\section*{Slow interface emission and logarithmic threshold recovery: limits and scaling}

An SiO$_2$ recessed-gate GaN transistor receives a positive gate pulse that fills interface states with electrons. At $t=0$ the gate returns to a recovery bias, the states emit, and the threshold voltage $V_{\rm th}$ moves in the negative direction. This guide derives the shift, then pushes each parameter to its small and large limits. Stop at each \textbf{Predict} and write down an answer before reading on.

\section{Premises and conventions}

The depth $E>0$ is measured downward from the GaN conduction-band edge. The states have a uniform density $D_{it}$ per unit area and energy between the depths $E_a$ and $E_b$, and none elsewhere. All are filled at $t=0$. They emit independently, without recapture, at the rate
\begin{equation}
e(E)=\nu\,e^{-E/kT},\qquad \nu=\sigma v N_c ,
\label{rate}
\end{equation}
where $\sigma$ is a capture cross-section independent of $E$ and $T$, $v=\sqrt{3kT/m}$ is the thermal speed, $N_c=2(mkT/2\pi\hbar^2)^{3/2}$ is the effective density of states, and the degeneracy factor is one. The emission rate does not depend on the field.

The threshold is read at a fixed band bending in the GaN, and the reading leaves the states undisturbed. The dielectric capacitance per area is $C_d=\varepsilon_{ox}\varepsilon_0/d$ for oxide thickness $d$. A change $\Delta Q$ of interface charge per area then shifts the threshold by $-\Delta Q/C_d$. With $q>0$, each emitted electron contributes $+q$ to $\Delta Q$, so emission lowers $V_{\rm th}$. The quantity to study is the positive logarithmic slope
\begin{equation}
S=-\frac{dV_{\rm th}}{d\ln t}.
\label{sdef}
\end{equation}

\section{Dimensional analysis}

\textbf{Predict.} Which combination of $q$, $kT$, $D_{it}$ and $C_d$ is a voltage proportional to $D_{it}$?

The product $kT D_{it}$ is a number per area. Multiplying by $q$ gives a charge per area, and dividing by $C_d$ gives a voltage:
\begin{equation}
V_0=\frac{q\,kT\,D_{it}}{C_d}.
\label{v0}
\end{equation}
Independent emission and linear electrostatics make $S$ proportional to $D_{it}/C_d$. The remaining variables form three pure numbers, so
\begin{equation}
S=V_0\,\Phi\!\left(\nu t,\frac{E_a}{kT},\frac{E_b}{kT}\right).
\label{phi}
\end{equation}
The cross-section enters through $\nu t$ alone. Multiplying $\sigma$ by $\lambda$ therefore has the same effect as multiplying $t$ by $\lambda$. On a logarithmic time axis, a change of $\sigma$ slides the curve sideways without changing its shape.

\section{The full recovery curve}

The occupation of a state is $e^{-e(E)t}$, so the trapped density is
\begin{equation}
n(t)=D_{it}\int_{E_a}^{E_b}\exp\!\left(-\nu t\,e^{-E/kT}\right)dE .
\label{n}
\end{equation}

\textbf{Predict.} Which substitution removes the exponential inside the exponential?

Take $u=\nu t\,e^{-E/kT}$, for which $dE=-kT\,du/u$. Define the emission times of the two band edges and the exponential integral by
\begin{equation}
\tau_{a,b}=\frac{e^{E_{a,b}/kT}}{\nu},\qquad
E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .
\label{tau}
\end{equation}
Then
\begin{equation}
n(t)=kT D_{it}\left[E_1(t/\tau_b)-E_1(t/\tau_a)\right].
\label{ne1}
\end{equation}
Since $dE_1(t/\tau)/d\ln t=-e^{-t/\tau}$, the slope is
\begin{equation}
S=V_0\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right).
\label{s}
\end{equation}
The three groups of Eq.~(\ref{phi}) have collapsed to two, $t/\tau_a$ and $t/\tau_b$.

\section{Time: short, intermediate and long}

\textbf{Predict.} What does Eq.~(\ref{s}) become when the shallow edge has emptied and the deep edge has not begun to?

For $\tau_a\ll t\ll\tau_b$ the first exponential tends to one and the second to zero. With the leading corrections,
\begin{equation}
S\simeq V_0\left(1-\frac{t}{\tau_b}-e^{-t/\tau_a}\right).
\label{window}
\end{equation}
At leading order $S=V_0$. Integration between two times inside this emission window gives
\begin{equation}
V_{\rm th}(t_2)-V_{\rm th}(t_1)=-\frac{q\,kT D_{it}}{C_d}\ln\frac{t_2}{t_1},
\label{main}
\end{equation}
a negative shift of magnitude $V_0\ln 10$ per decade. Neither $\sigma$ nor the band edges appear.

At short times, $t\ll\tau_a$, expanding both exponentials gives
\begin{equation}
S\simeq V_0\left[\frac{t}{\tau_a}-\frac{t}{\tau_b}
-\frac{t^2}{2}\left(\frac1{\tau_a^2}-\frac1{\tau_b^2}\right)\right],
\label{early}
\end{equation}
so the recovery starts linearly in time. At long times, $t\gg\tau_b$, and for $\tau_b\gg\tau_a$, the remaining shift is $V_0E_1(t/\tau_b)$. Two integrations by parts give
\begin{equation}
V_0E_1(x)\simeq V_0\frac{e^{-x}}{x}\left(1-\frac1x\right),\qquad x=\frac{t}{\tau_b}.
\label{late}
\end{equation}

\textbf{Predict.} Extend the straight logarithmic line to both sides. Where does it meet zero recovery and full recovery?

For small $x$, $E_1(x)\simeq-\gamma-\ln x+x$, with $\gamma$ the Euler constant. The recovered shift inside the window is therefore
\begin{equation}
V_{\rm th}(0)-V_{\rm th}(t)\simeq V_0\left[\ln\frac{t}{\tau_a}+\gamma\right].
\label{line}
\end{equation}
The total available shift is $V_0\ln(\tau_b/\tau_a)=qD_{it}(E_b-E_a)/C_d$. The line meets zero at $\tau_a e^{-\gamma}$ and the total at $\tau_b e^{-\gamma}$. These intersections mark the crossovers of the recovered shift. For the slope, the asymptotes $V_0t/\tau_a$ and $V_0$ of a wide band cross at $t=\tau_a$.

\section{Numbers for the recessed gate}

The temperature is 300 K and the oxide is 20 nm thick. The model uses these assumed parameters: relative oxide permittivity 3.9, $D_{it}=$ 10¹² cm$^{-2}$\,eV$^{-1}$, band edges at $E_a=$ 0.4 eV and $E_b=$ 0.9 eV, electron mass 0.2 $m_e$, and $\sigma=$ 10⁻¹⁶ cm$^2$. All results below belong to this model.

The compiled GaN band gap is 3.44 eV (300 K; Wing 2021), which puts midgap at a depth of 1.72 eV. The whole assumed band thus lies in the upper half of the gap.

The formulas give $\nu=$ 5.86 × 10⁹ s$^{-1}$, $\tau_a=$ 8.95 × 10⁻⁴ s and $\tau_b=$ 2.25 × 10⁵ s. With the same $\nu$, a midgap state would have an emission time of 1.34 × 10¹⁹ s. The voltage scale and the slope are
\begin{center}
$V_0=$ 24.0 mV, \qquad $V_0\ln 10=$ 55.2 mV per decade.
\end{center}

Take readings at $t_1=$ 0.1 s and $t_2=$ 1000 s. Equation~(\ref{main}) gives a shift of $-$220.95 mV. The full curve, Eq.~(\ref{ne1}), gives $-$220.84 mV. The two agree within one part in a thousand.

\textbf{Predict.} Which edge causes most of the difference?

Integrating the first correction in Eq.~(\ref{window}) reduces the magnitude by $V_0(t_2-t_1)/\tau_b=$ 0.107 mV. The shallow edge contributes less than a thousandth of this amount. The deep edge is responsible.

The full curve leaves the straight logarithmic line at both ends, flattening towards zero recovery at early times and towards full recovery at late times. Plotted is the recovered shift $V_{\rm th}(0)-V_{\rm th}(t)$ from Eq.~(\ref{ne1}) together with the line of Eq.~(\ref{line}), at 300 K, with an oxide 20 nm thick and the assumed parameters above. The extended line meets zero at 5.02 × 10⁻⁴ s and full recovery at 1.26 × 10⁵ s.

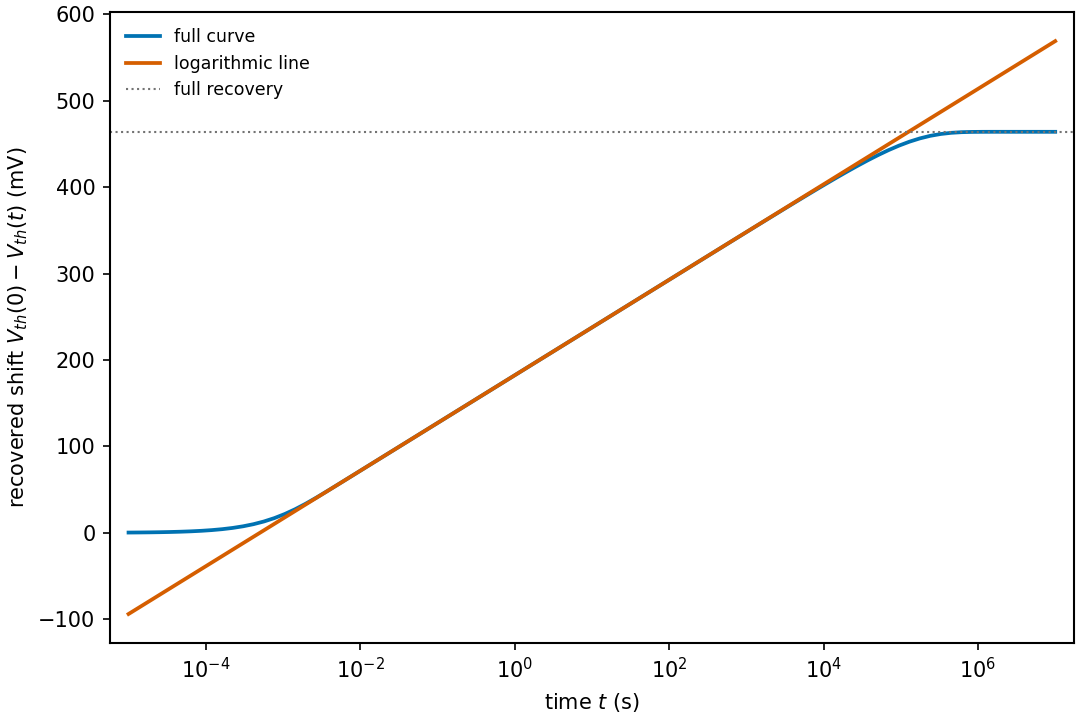

\section{Cross-section: a shift of the window}

\textbf{Predict.} Reduce $\sigma$ by a factor of ten. Does the shift between $t_1$ and $t_2$ fall by ten?

Both $\tau_a$ and $\tau_b$ grow by ten, but $V_0$ stays fixed. The full curve now gives $-$220.94 mV, within one part in a thousand of the previous value.

The cross-section matters when an edge of the window reaches a reading. Let each deficit in Eq.~(\ref{s}), $e^{-t/\tau_a}$ and $1-e^{-t/\tau_b}$, be at most $\delta$. The permitted times are
\begin{equation}
\tau_a\ln\frac1\delta\le t\le \tau_b\ln\frac1{1-\delta}.
\label{times}
\end{equation}
For $\delta=$ 0.01 they run from 0.00412 s to 2260 s, a span of 5.74 decades. Solving the same conditions for $\sigma$ gives
\begin{equation}
\frac{e^{E_a/kT}}{vN_ct_1}\ln\frac1\delta\le\sigma\le
\frac{e^{E_b/kT}}{vN_ct_2}\ln\frac1{1-\delta},
\label{sigrange}
\end{equation}
which is 4.12 × 10⁻¹⁸ cm$^2$ to 2.26 × 10⁻¹⁶ cm$^2$. Below this range the shallow edge is still emptying at $t_1$. Above it the deep edge is running out at $t_2$.

Now replace the constant by $\sigma(E)=\sigma_0e^{-E/E_s}$ with $E_s>0$.

\textbf{Predict.} Does the slope rise or fall?

The rate becomes $\nu_0\exp[-E(1/kT+1/E_s)]$, with $\nu_0=\sigma_0vN_c$. The substitution of Section~3 then yields $dE=-kT_{\rm eff}\,du/u$, with
\begin{equation}
kT_{\rm eff}=\frac{kT}{1+kT/E_s},\qquad
S=\frac{q\,kT_{\rm eff}D_{it}}{C_d}
\label{es}
\end{equation}
inside the correspondingly shifted window. Each decade covers a narrower energy interval, so the slope falls. For $E_s\gg kT$ the slope is $V_0(1-kT/E_s)$ to first order. For $E_s\ll kT$ it tends to $qE_sD_{it}/C_d$, which does not depend on temperature. The crossover is $E_s=kT$. An assumed $E_s=$ 0.2 eV, with $\sigma_0$ equal to the assumed constant above, gives 48.9 mV per decade.

\section{Temperature: three regimes at one reading time}

Fix the reading at $t=$ 10 s and vary $T$. Since $v\propto T^{1/2}$ and $N_c\propto T^{3/2}$, the prefactor obeys $\nu\propto T^2$.

\textbf{Predict.} How does $S$ depend on $T$ inside the window, and how below it?

Inside the window $S=V_0\propto T$. Lowering $T$ lengthens $\tau_a$ until it exceeds $t$. For a wide band the slope then becomes
\begin{equation}
S\simeq V_0\frac{t}{\tau_a}\left(1-\frac{t}{2\tau_a}\right)
\ \propto\ T^3e^{-E_a/kT}\quad\hbox{at leading order.}
\label{cold}
\end{equation}
Its apparent activation energy, $-d\ln S/d(1/kT)$, is $E_a+3kT$. On the hot side the first correction to $V_0$ is the factor $1-t/\tau_b$, and for $t\gg\tau_b$ the slope decays as $V_0e^{-t/\tau_b}$.

The crossover temperatures satisfy $\tau_{a,b}(T)=t$. Let $\nu$ be the prefactor at the reference temperature $T_0=$ 300 K, and write $X=E/kT$, $X_0=E/kT_0$. The condition is $X+2\ln X=\ln(\nu t)+2\ln X_0$. Halving and exponentiating gives $(X/2)e^{X/2}=(X_0/2)\sqrt{\nu t}$, so
\begin{equation}
T=\frac{E}{2k\,W\!\left(\frac{E}{2kT_0}\sqrt{\nu t}\right)},
\label{tcross}
\end{equation}
where $W$ is the principal Lambert function. The shallow edge gives 194 K and the deep edge 411 K.

\section{Band width: from one level to a continuum}

Let $w=(E_b-E_a)/kT$, so $\tau_b/\tau_a=e^w$. Setting the derivative of Eq.~(\ref{s}) to zero gives the time of steepest recovery,
\begin{equation}
t_*=\tau_a\,\frac{w}{1-e^{-w}},
\label{tstar}
\end{equation}
and the maximum slope
\begin{equation}
\frac{S_{\max}}{V_0}=\exp\!\left(-\frac{w}{e^w-1}\right)(1-e^{-w}).
\label{smax}
\end{equation}

\textbf{Predict.} What happens to the factor $kT$ when the band shrinks to one level?

The two limits are
\begin{equation}
\frac{S_{\max}}{V_0}\simeq
\left\{\begin{array}{ll}
\displaystyle\frac{w}{e}\left(1-\frac{w^2}{24}\right), & w\ll1,\\[8pt]
1-(w+1)e^{-w}, & w\gg1.
\end{array}\right.
\label{wlim}
\end{equation}
In the narrow limit $V_0w/e=qD_{it}(E_b-E_a)/(eC_d)$, where $e$ is the base of natural logarithms. The factor $kT$ cancels, because the slope is set by the total number of states. The asymptotes meet at $w=e$, a width of 0.0703 eV. The assumed band has $w=$ 19.3 and lies on the wide side.

\section{Recapture: the hidden parameter}

Suppose a constant electron density $n_s$ remains at the interface. Capture then proceeds at the rate $c=\sigma vn_s$, and the occupation obeys $\dot f=c(1-f)-ef$.

\textbf{Predict.} Does recapture alter the early slope, the late slope, or both equally?

With $f(0)=1$, the solution has $\dot f=-e\,\exp[-(e+c)t]$. The factor $e^{-ct}$ does not depend on energy and leaves the integral:
\begin{equation}
S=V_0\,e^{-ct}\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right).
\label{recap}
\end{equation}
For $ct\ll1$ the slope is reduced by the relative amount $ct$. For $ct\gg1$ recovery has stopped. Recapture therefore acts on the late side. It closes the window before the deep edge does when $c\tau_b>1$, which is
\begin{equation}
n_s>N_ce^{-E_b/kT}.
\label{ns}
\end{equation}
The cross-section has cancelled. In the model this crossover density is 1710 cm$^{-3}$.

To keep the recapture deficit $1-e^{-ct_2}$ at or below $\delta$, the density may be at most 3850 cm$^{-3}$. With $n_s=N_ce^{-E_F/kT}$, the interface Fermi level must lie at a depth $E_F$ of at least 0.879 eV throughout the recovery.

\section{State density and oxide thickness}

\textbf{Predict.} Where is the crossover in $D_{it}$?

The premises contain none: $S$ is proportional to $D_{it}d$ at every time. A scale appears once the readout has a finite resolution $V_r$. The shift between $t_1$ and $t_2$ exceeds $V_r$ when
\begin{equation}
D_{it}>\frac{\varepsilon_{ox}\varepsilon_0V_r}{q\,kT\,d\,\ln(t_2/t_1)}.
\label{dmin}
\end{equation}
For a given resolution of 5 mV, the limit is 2.26 × 10¹⁰ cm$^{-2}$\,eV$^{-1}$. Doubling the oxide thickness halves it.

\section{Map of the crossovers}

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover condition & Model value\\ \hline
Time, early & $t=\tau_a$ & 8.95 × 10⁻⁴ s\\
Time, late & $t=\tau_b$ & 2.25 × 10⁵ s\\
Temperature, cold & $\tau_a(T)=t$ & 194 K\\
Temperature, hot & $\tau_b(T)=t$ & 411 K\\
Band width & $E_b-E_a=e\,kT$ & 0.0703 eV\\
Energy scale of $\sigma$ & $E_s=kT$ & 0.0259 eV\\
Interface electrons & $n_s=N_ce^{-E_b/kT}$ & 1710 cm$^{-3}$
\end{tabular}
\end{center}

\textbf{Last prediction.} A second device has twice the oxide thickness, half the state density and ten times the cross-section, with everything else equal. How do its slope and its window compare with the first?

The product $D_{it}d$ is unchanged, so $V_0\ln10$ is again 55.2 mV per decade. Both edge times are divided by ten, so the window opens and closes one decade earlier.